# Changing one setting of a symmetric argon discharge

**Student:** Our argon reactor has two equal, parallel electrodes, a frequency of 13.56 MHz and an ion density of 10¹⁵ m⁻³. If I double the frequency, the density or the current, what happens to the voltage? Each sheath voltage is quadratic in its width, so I expect harmonics and no simple answer.

**Lecturer:** Let us fix the model first. The ions have uniform density $n$, constant in time. Each sheath has a sharp edge and contains no electrons. The bulk between them is neutral and field-free, and the gap is wide enough for a bulk to remain. The sheath current is purely displacement current. Count the current $I=I_1\cos\omega t$ as positive from electrode $a$ at $x=0$ to electrode $b$, and let $A$ be the electrode area.

In sheath $a$, of width $s_a$, Gauss's law gives

$$E=\frac{en}{\varepsilon_0}(x-s_a),\qquad I=\varepsilon_0A\frac{\partial E}{\partial t}=-enA\frac{ds_a}{dt}.$$

At $b$ the sign is reversed, $I=enA\,ds_b/dt$. With equal mean widths $\bar s$,

$$s_a=\bar s-s_0\sin\omega t,\qquad s_b=\bar s+s_0\sin\omega t,\qquad s_0=\frac{I_1}{en\omega A}.$$

**Student:** And the quadratic voltages?

**Lecturer:** Integrate the field across each sheath. Electrode $a$ lies at $-en s_a^2/(2\varepsilon_0)$ relative to the bulk, and the bulk lies at $+en s_b^2/(2\varepsilon_0)$ relative to electrode $b$. The sum is

$$V_{ab}=\frac{en}{2\varepsilon_0}\left(s_b^2-s_a^2\right)=\frac{2en\bar s s_0}{\varepsilon_0}\sin\omega t.$$

The squares $\bar s^2$ and $s_0^2\sin^2\omega t$ cancel. One last premise: each sheath closes for an instant once per cycle, so $\bar s=s_0$. Then

$$V_{ab}=V_1\sin\omega t,\qquad V_1=\frac{2en s_0^2}{\varepsilon_0}=\frac{2I_1^2}{e n\varepsilon_0\omega^2A^2}.$$

**Student:** So a single sheath has no harmonic either?

**Lecturer:** It has one. Its voltage is proportional to $(1\mp\sin\omega t)^2=\tfrac32\mp2\sin\omega t-\tfrac12\cos2\omega t$. The second harmonic has the same sign in both squares, so it drops out of their difference.

**Student:** Then the pair is a capacitor. From $I=C\,dV_{ab}/dt$ I get $C=\varepsilon_0A/(2s_0)$ and $V_1=I_1/(\omega C)$. Doubling the frequency at fixed current must halve the voltage.

**Lecturer:** You have kept $C$ fixed, but it contains $s_0$. Per unit area, the charge displaced has amplitude $en s_0=I_1/(\omega A)$. At twice the frequency it is halved, and so are the peak field and the width. Voltage scales as field times width, so it falls to one quarter.

**Student:** Now double the density instead, again at fixed current. More ions mean more charge, so the voltage rises.

**Lecturer:** The current and frequency fix the displaced charge, and with it the peak field. Denser ions supply that charge in half the width. The voltage falls to one half.

**Student:** And doubling the current? The pair responds like a capacitor, so I expect the voltage to double.

**Lecturer:** It quadruples, because field and width both double. At a fixed $I_1$, the pair has the sinusoidal response of a linear capacitor. Change $I_1$, and you have a different capacitance.

**Student:** Suppose the generator holds $V_1$ instead, and I double the density. Surely the current stays put too.

**Lecturer:** No. Fixed $V_1$ means fixed $n s_0^2$, so $s_0$ falls by a factor $\sqrt2$. The current follows $n s_0$ and rises by $\sqrt2$.

**Student:** Let me see numbers.

**Lecturer:** Assume a current amplitude of 0.4 A and an electrode area of 100 cm². The starting point is

$$s_0=\frac{I_1}{en\omega A}=2.93\ \text{mm},\qquad V_1=\frac{2en s_0^2}{\varepsilon_0}=311\ \text{V},$$

with $C=15.1$ pF. Each row below changes one setting from that point.

| Change | Held fixed | $s_0$ (mm) | $I_1$ (A) | $V_1$ (V) |
|---|---|---:|---:|---:|
| frequency doubled | $I_1$, $n$ | 1.47 | 0.4 | 77.7 |
| density doubled | $I_1$, $\omega$ | 1.47 | 0.4 | 155 |
| current doubled | $n$, $\omega$ | 5.86 | 0.800 | 1240 |
| density doubled | $V_1$, $\omega$ | 2.07 | 0.566 | 311 |

**Student:** So the same doubling of density lowers the voltage in row two and raises the current in row four.

**Lecturer:** Both follow from $V_1\propto I_1^2/(n\omega^2)$ at fixed area. Before predicting a response, state which electrical amplitude is held.

At the same current, doubling the density halves the voltage and doubling the frequency quarters it; at the same voltage, either change raises the current. The curves give $V_1$ against $I_1$ for an electrode area of 100 cm², starting from 13.56 MHz and 10¹⁵ m⁻³ and doubling one of these at a time. Follow the vertical line to hold the starting current, and the horizontal line to hold the starting voltage.

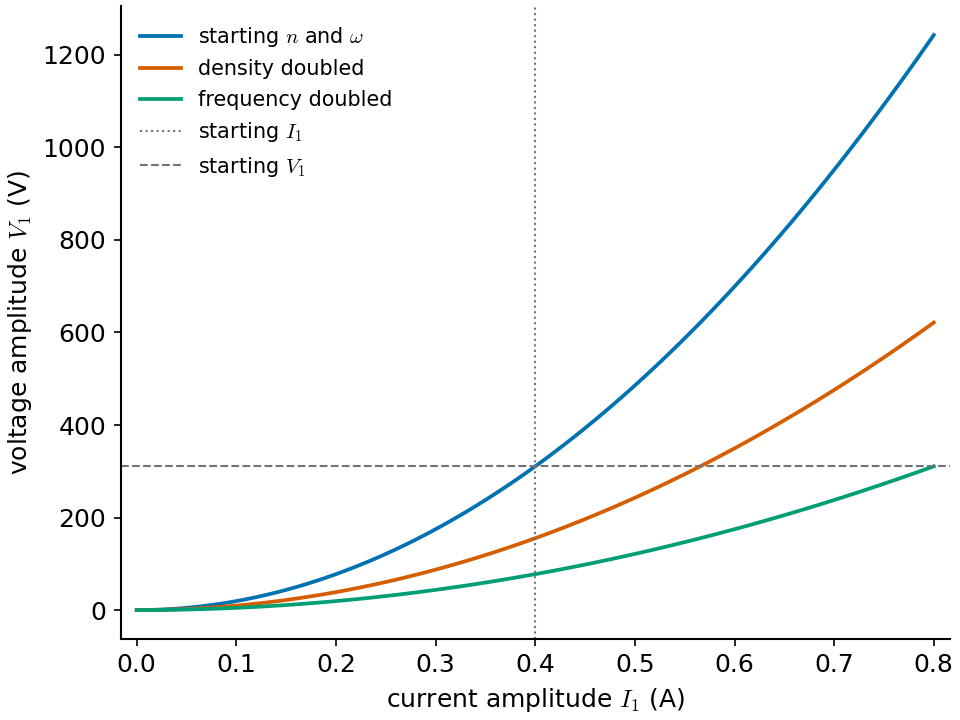

